# Where the photon plateau ends

**The claim:** a fast charge scatters with momentum transfer $Q$ and exchanges a photon of mass $M\ll Q$ with itself. In the collinear approximation, the small-$x$ contribution per unit $\ln x$ is flat, where $x$ is the fraction of the charge's momentum carried by the photon. The full one-loop vertex ends this plateau at $x\approx M^2/Q^2$, give or take a factor of order one.

The figure tests this in $4-2\epsilon$ dimensions, for a massless fermion. Each thick line marks where the full density has dropped to half its collinear value.

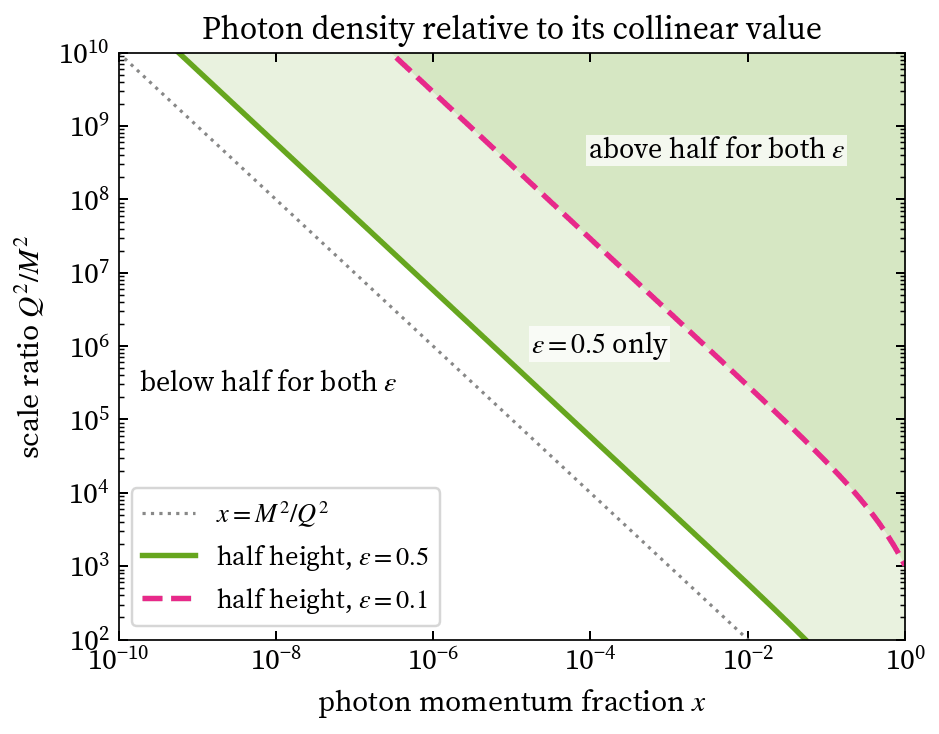

The power law in the claim holds: away from the right edge, both thick lines run parallel to the dotted one. The "factor of order one" does not. Follow the dashed line to $x=10^{-6}$ and multiply $x$ by the $Q^2/M^2$ you read there. The dotted line would give 1.

The product $w=xQ^2/M^2$ is large because the density is an integral over a Feynman parameter $y$ with a slow tail, $y^{-1-\epsilon}$. The collinear version integrates to infinity; the full one stops at $y=1$ and carries a factor $1-y$. For $x\ll1$ and $w\gg1$, the missing fraction is $w^{-\epsilon}/(1-\epsilon)$. Setting it to one half gives

$$w_{1/2}\approx\left(\frac{2}{1-\epsilon}\right)^{1/\epsilon}.$$

Check this against your product with $\epsilon=0.1$. For $\epsilon=0.5$ it gives 16, too high for the solid line, where $w$ is not large enough for the approximation.

**A new case:** take $\epsilon=0.05$. Then $w_{1/2}\approx(2/0.95)^{20}\approx2.9\times10^6$. At $Q^2/M^2=10^{10}$, the top edge of the figure, half height falls at $x\approx3\times10^{-4}$. Mark that point and draw a line from it parallel to the dotted one: away from the right edge, that is the boundary for $\epsilon=0.05$.